## Electrocaloric temperature change of a polymer film: an inverse problem

A dielectric whose entropy depends on its polarization warms or cools when it is polarized without exchange of heat. We derive this temperature change from a Landau free energy, infer four parameters from nine readings, and carry the errors of the readings through to the parameters and to a prediction. The film is a model that stands in for a P(VDF-TrFE) copolymer layer near 350 K, and the numbers obtained belong to the model, not to the copolymer.

### Free energy and adiabat

The film lies between two electrodes and has uniform temperature $T$, field $E$ and polarization $P$, with field and polarization along its normal. Its volume and shape are fixed and no current leaks through it. The polarization is in equilibrium with the field at each instant, so that changes of state are reversible. In SI units the free energy per unit volume is taken to be

$$f=f_0(T)+\tfrac12a\,(T-T_0)P^2+g(P)-EP. \tag{1}$$

Here $a>0$ and $T_0$ are constants, and $g(P)$ collects the higher even powers of $P$, with coefficients independent of temperature. The equilibrium condition $\partial f/\partial P=0$ gives the equation of state and the dielectric stiffness $K$,

$$E=a(T-T_0)P+g'(P),\qquad K\equiv\left(\frac{\partial E}{\partial P}\right)_T=a(T-T_0)+g''(P), \tag{2}$$

and we consider stable states with $K>0$. Because $f$ is stationary in $P$, the temperature dependence of $P$ drops out of the entropy density $s=-(\partial f/\partial T)_E$, leaving

$$s=s_0(T)-\tfrac12aP^2,\qquad s_0=-\frac{df_0}{dT}. \tag{3}$$

The volumetric lattice heat capacity $C=T\,ds_0/dT$ is therefore the heat capacity at fixed polarization. We take it to be constant over the temperatures of interest, so that $s_0=C\ln T+\text{const}$.

In an adiabatic step the film exchanges no heat with its electrodes or surroundings, and $s$ is conserved. Equating the entropies of the initial state $(T_i,P_i)$ and the final state $(T_f,P_f)$ gives

$$\ln\frac{T_f}{T_i}=k\,(P_f^2-P_i^2),\qquad k\equiv\frac{a}{2C}. \tag{4}$$

If the right-hand side of the first equation is called $u$, the temperature change is $\Delta T=T_i(e^u-1)=T_iu\,(1+u/2+\dots)$. For a step from zero field to $E$ with $|u|\ll1$, the leading term is the Landau formula

$$\boxed{\Delta T=\frac{aT_i}{2C}\left[P(E)^2-P(0)^2\right]} \tag{5}$$

with a leading relative correction $u/2$. In this formula $P(0)$ is the zero-field polarization at $T_i$, and $P(E)$ is the polarization reached at the end of the adiabatic step, at $T_f$. The higher terms $g(P)$ act through these two values.

If the final polarization is instead read from the isotherm at $T_i$, a different heat capacity is needed. Equation (2) gives $(\partial P/\partial T)_E=-aP/K$, and with Eq. (3) the heat capacity at fixed field is

$$C_E=T\left(\frac{\partial s}{\partial T}\right)_E=C(1+\rho),\qquad \rho=\frac{a^2TP^2}{CK}. \tag{6}$$

Expanding $s(T_i+\Delta T,E)$ to first order in $\Delta T$ and equating it to $s(T_i,0)$ yields

$$\Delta T\simeq\frac{aT_i}{2C_E}\left[P(E,T_i)^2-P(0,T_i)^2\right], \tag{7}$$

where $C_E$ is evaluated at $T_i$ and $E$.

### The data and the problem

For the model film we assume $g(P)=bP^4/4$, so that the unknowns are $a$, $T_0$, $b$ and $C$. The following readings were made for this exercise and are rounded as data are.

The film is first held at $T_L=$ 340 K and then at $T_H=$ 360 K, and the fields $E_j^L$ and $E_j^H$ needed to reach three set polarizations $P_j$ are recorded. It is then charged adiabatically from zero field to each $P_j$, starting each time at the mean temperature $T_m=$ 350 K, and the temperature rise $\theta_j$ is recorded. The zero-field polarization vanishes at all three temperatures.

| $j$ | $P_j$ (C/m²) | $E_j^L$ (MV/m) | $E_j^H$ (MV/m) | $\theta_j$ (K) |
|---|---|---|---|---|
| 1 | 0.020 | 18.0 | 30.6 | 0.93 |
| 2 | 0.040 | 55.8 | 82.0 | 3.55 |
| 3 | 0.060 | 137.6 | 175.4 | 8.18 |

The readings have independent errors of zero mean, with standard deviations $\sigma_E=$ 0.5 MV/m for a field and $\sigma_\theta=$ 0.05 K for a temperature rise. The set temperatures and polarizations are taken to have no random error; errors of scale are treated in the last subsection.

**Problem.** Find the four parameters and their standard errors. Then predict, with its error, the temperature rise for an adiabatic step from zero field at $T_m$ to $E_*=$ 120 MV/m.

### Inferring the parameters

Equation (2) does not contain $C$, while Eq. (4) contains $a$ and $C$ through their ratio. Neither kind of reading determines $C$ by itself, so we take $a$ from the isotherms and combine it with $k$ from the adiabats.

Let $\delta=T_H-T_L$ and $\alpha=a(T_m-T_0)$. According to Eq. (2), the differences and means of the fields at equal polarization obey

$$D_j\equiv E_j^H-E_j^L=a\,\delta\,P_j,\qquad M_j\equiv\tfrac12\left(E_j^H+E_j^L\right)=\alpha P_j+bP_j^3. \tag{8}$$

The higher terms cancel in $D_j$, so the value of $a$ does not depend on the form assumed for $g$. The variance of $D_j$ is $2\sigma_E^2$, that of $M_j$ is $\sigma_E^2/2$, and their covariance is $(\sigma_E^2-\sigma_E^2)/2=0$. The least-squares fit thus splits into one fit to the differences and another to the means. With $S_n=\sum_jP_j^n$, their normal equations give

$$a=\frac{\sum_jP_jD_j}{\delta\,S_2},\qquad \begin{pmatrix}\alpha\\ b\end{pmatrix}=N^{-1}\begin{pmatrix}\sum_jP_jM_j\\ \sum_jP_j^3M_j\end{pmatrix},\qquad N=\begin{pmatrix}S_2&S_4\\ S_4&S_6\end{pmatrix}. \tag{9}$$

For the adiabats, Eq. (4) with $P_i=0$ reads $u_j\equiv\ln(1+\theta_j/T_m)=kP_j^2$. To first order the standard error of $u_j$ is $\sigma_\theta/(T_m+\theta_j)$, and its inverse square is the weight $w_j$ of that reading. Minimizing $\sum_jw_j(u_j-kP_j^2)^2$ gives

$$k=\frac{\sum_jw_jP_j^2u_j}{\sum_jw_jP_j^4},\qquad w_j=\frac{(T_m+\theta_j)^2}{\sigma_\theta^2}. \tag{10}$$

The two remaining parameters follow from the definitions of $\alpha$ and $k$:

$$T_0=T_m-\frac{\alpha}{a},\qquad C=\frac{a}{2k}. \tag{11}$$

The data give $T_0=$ 317.8 K and $C=$ 2.49 MJ/(m³ K); the full set of estimates is tabulated below with its errors. Since $T_0<T_L$ and the fitted $b$ is positive, $K$ is positive in all the states used. At zero field the free energy then has its single minimum at $P=0$, in agreement with the data.

The weighted sum of squared residuals,

$$\chi^2=\sum_j\left[\frac{(D_j-a\delta P_j)^2}{2\sigma_E^2}+\frac{2(M_j-\alpha P_j-bP_j^3)^2}{\sigma_E^2}+w_j(u_j-kP_j^2)^2\right],$$

equals 4.3. For a linear least-squares fit of a correct model, its expectation is the number of readings minus the number of parameters, here 5. The residuals therefore give no reason to add a term in $P^6$.

### How the errors carry through

We work to first order in the errors and hold the weights fixed. The estimates (9) and (10) are then linear combinations of uncorrelated quantities, and the variance of such a combination is the sum of the variances multiplied by the squared coefficients. This gives

$$\sigma_a^2=\frac{2\sigma_E^2}{\delta^2S_2},\qquad \sigma_k^2=\frac{1}{\sum_jw_jP_j^4}. \tag{12}$$

The column of sums in Eq. (9) has the covariance matrix $\tfrac12\sigma_E^2N$. Multiplying it by $N^{-1}$ on both sides gives

$$\begin{pmatrix}\sigma_\alpha^2&\sigma_{\alpha b}\\ \sigma_{\alpha b}&\sigma_b^2\end{pmatrix}=\frac{\sigma_E^2}{2(S_2S_6-S_4^2)}\begin{pmatrix}S_6&-S_4\\ -S_4&S_2\end{pmatrix}. \tag{13}$$

The correlation coefficient of $\alpha$ and $b$ is $-S_4/\sqrt{S_2S_6}=$ -0.93, so an overestimate of the linear term tends to come with an underestimate of the cubic term. The three groups $a$, $(\alpha,b)$ and $k$ are mutually uncorrelated, because they are built from the $D_j$, the $M_j$ and the $u_j$ respectively.

Differentiating Eq. (11) gives $dT_0=-d\alpha/a+\alpha\,da/a^2$ and $dC/C=da/a-dk/k$. Hence

$$\sigma_{T_0}^2=\frac{\sigma_\alpha^2}{a^2}+(T_m-T_0)^2\,\frac{\sigma_a^2}{a^2},\qquad \left(\frac{\sigma_C}{C}\right)^2=\left(\frac{\sigma_a}{a}\right)^2+\left(\frac{\sigma_k}{k}\right)^2. \tag{14}$$

The second term of $\sigma_{T_0}^2$ grows with the distance over which the zero-field stiffness is extrapolated to its zero at $T_0$.

| Quantity | Unit | Estimate | Standard error |
|---|---|---|---|
| $a$ | MJ m/(C² K) | 31.86 | 0.47 |
| $\alpha$ | GJ m/C² | 1.025 | 0.013 |
| $b$ | GJ m⁵/C⁴ | 439.6 | 4.3 |
| $k$ | m⁴/C² | 6.402 | 0.035 |
| $T_0$ | K | 317.83 | 0.62 |
| $C$ | MJ/(m³ K) | 2.488 | 0.039 |

The relative errors are 1.5% for $a$, 0.55% for $k$ and 1.6% for $C$. The field readings supply 88% of the variance of $C$. By Eq. (12), doubling $\delta$ would halve $\sigma_a$, and for these data that would improve $C$ more than removing the thermometer error altogether.

The error of $k$ also decides whether the logarithm of Eq. (4) is needed. A fit of the small-change formula (5) to the same rises gives $k=\sum_jP_j^2\theta_j/(T_mS_4)=$ 6.469 m⁴/C². This exceeds the estimate (10) by 1.0%, or 1.9 standard errors, so the logarithm matters at the stated precision.

Since $C$ is computed from $a$, the two are correlated: their covariance is $C\sigma_a^2/a$, and their correlation coefficient is $(\sigma_a/a)/(\sigma_C/C)=$ 0.94. Treating them as independent in Eq. (5) would assign a relative error of 2.2% to the ratio $a/C$, whose relative error is in fact that of $k$, 0.55%.

### Prediction for a field step

When the field is prescribed, the final polarization $P_*$ and the rise $\theta_*$ must satisfy Eqs. (2) and (4) together:

$$E_*=(\alpha+a\theta_*)P_*+bP_*^3,\qquad \theta_*=T_m\left(e^{kP_*^2}-1\right). \tag{15}$$

After the second equation is inserted in the first, the right-hand side increases monotonically from zero with $P_*$, so the root is unique. It is $P_*=$ 0.0510 C/m², with $\theta_*=$ 5.87 K, and this state lies within the range of polarization and temperature covered by the data.

To find the error, we vary the parameters at fixed $E_*$. With $T_*=T_m+\theta_*$ and $K_*=\alpha+a\theta_*+3bP_*^2$, Eq. (15) gives

$$0=K_*\,dP_*+aP_*\,d\theta_*+P_*\left(\theta_*\,da+d\alpha+P_*^2\,db\right),$$

$$d\theta_*=T_*\left(P_*^2\,dk+2kP_*\,dP_*\right).$$

Eliminating $dP_*$ brings in $\rho_*=2kaT_*P_*^2/K_*=$ 0.081, which is the ratio $\rho$ of Eq. (6) in the final state:

$$(1+\rho_*)\,d\theta_*=T_*P_*^2\,dk-\frac{\rho_*}{a}\left(\theta_*\,da+d\alpha+P_*^2\,db\right). \tag{16}$$

Squaring and averaging, with the covariance of Eq. (13) retained, gives the variance of the prediction,

$$\sigma_*^2=\frac{T_*^2P_*^4\sigma_k^2+(\rho_*/a)^2\left(\theta_*^2\sigma_a^2+\sigma_\alpha^2+2P_*^2\sigma_{\alpha b}+P_*^4\sigma_b^2\right)}{(1+\rho_*)^2}. \tag{17}$$

The result is $\sigma_*=$ 0.033 K, or 0.56% of the rise. The prediction is thus relatively more precise than either $a$ or $C$: it depends on $C$ through the directly fitted $k$, and the other errors enter with the factor $\rho_*$.

The same step shows the effect of the choice of polarization in the small-change formulas. With $P_*$, Eq. (5) gives 5.82 K. The isotherm at $T_m$ has the larger polarization 0.0531 C/m² at $E_*$, and with this value Eq. (7) gives 5.81 K. Inserting the isothermal polarization in Eq. (5), with the lattice heat capacity, gives 6.31 K, which exceeds $\theta_*$ by 13 times $\sigma_*$.

The gap between this last estimate and the solution of Eq. (15) widens as the field grows, whereas Eq. (7), which pairs the isothermal polarization with $C_E$, stays close to that solution throughout. The figure shows the three temperature rises against the final field $E_*$, for steps from zero field at $T_m=$ 350 K with the fitted parameters held fixed. The vertical line marks the field of the problem, 120 MV/m.

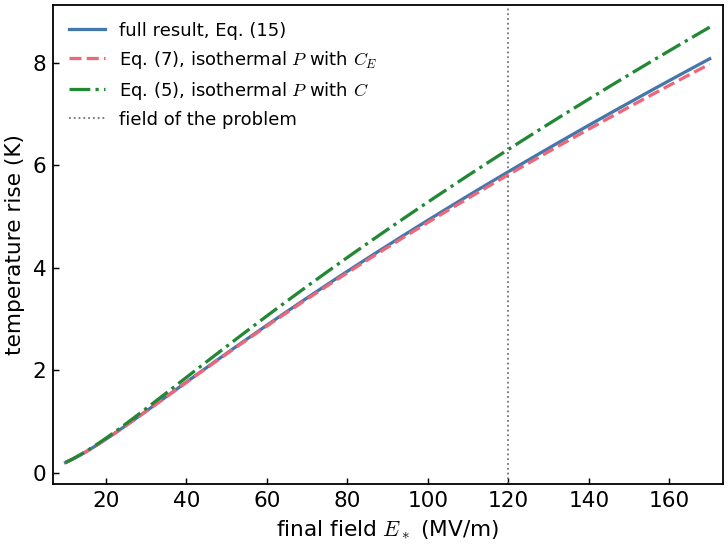

For heat pumping, Eq. (3) also gives the heat released per unit volume when the film is polarized isothermally from $P=0$, namely $q=-T\Delta s=aTP^2/2$. At $T_m$ and the largest set polarization, $q=$ 20.1 MJ/m³. Its relative random error is that of $a$, since $C$ does not enter.

### Errors of scale

Suppose that all recorded fields are $\lambda$ times their true values, as happens when voltages are divided by a wrong thickness, and that all recorded polarizations are $\mu$ times their true values. Equations (9) to (11) then return

$$a\to\frac{\lambda}{\mu}\,a,\quad \alpha\to\frac{\lambda}{\mu}\,\alpha,\quad b\to\frac{\lambda}{\mu^3}\,b,\quad k\to\frac{k}{\mu^2},\quad C\to\lambda\mu\,C,\quad T_0\to T_0. \tag{18}$$

The rescaled data obey a model of the same form, so the residuals cannot reveal such errors.

Let $\lambda$ and $\mu$ have mean 1 and standard deviations $\sigma_\lambda=$ 2% and $\sigma_\mu=$ 1%, independent of each other and of the reading errors. Equation (18) adds $\sigma_\lambda^2+\sigma_\mu^2$ to the relative variances of $a$ and $C$, and $\sigma_\lambda^2+9\sigma_\mu^2$ to that of $b$. The total relative errors become 2.7% for $a$, 3.7% for $b$ and 2.7% for $C$, while the error of $T_0$ stays at 0.62 K. The heat $q$ scales as $\lambda\mu$ and so has the same total relative error as $a$.

If $E_*$ is set on the same field scale as the data, every term of the first equation in (15) is multiplied by $\lambda$, and $kP_*^2$ is unchanged. Both scale errors then cancel from the predicted temperature rise, which remains $\theta_*=$ (5.87 ± 0.03) K.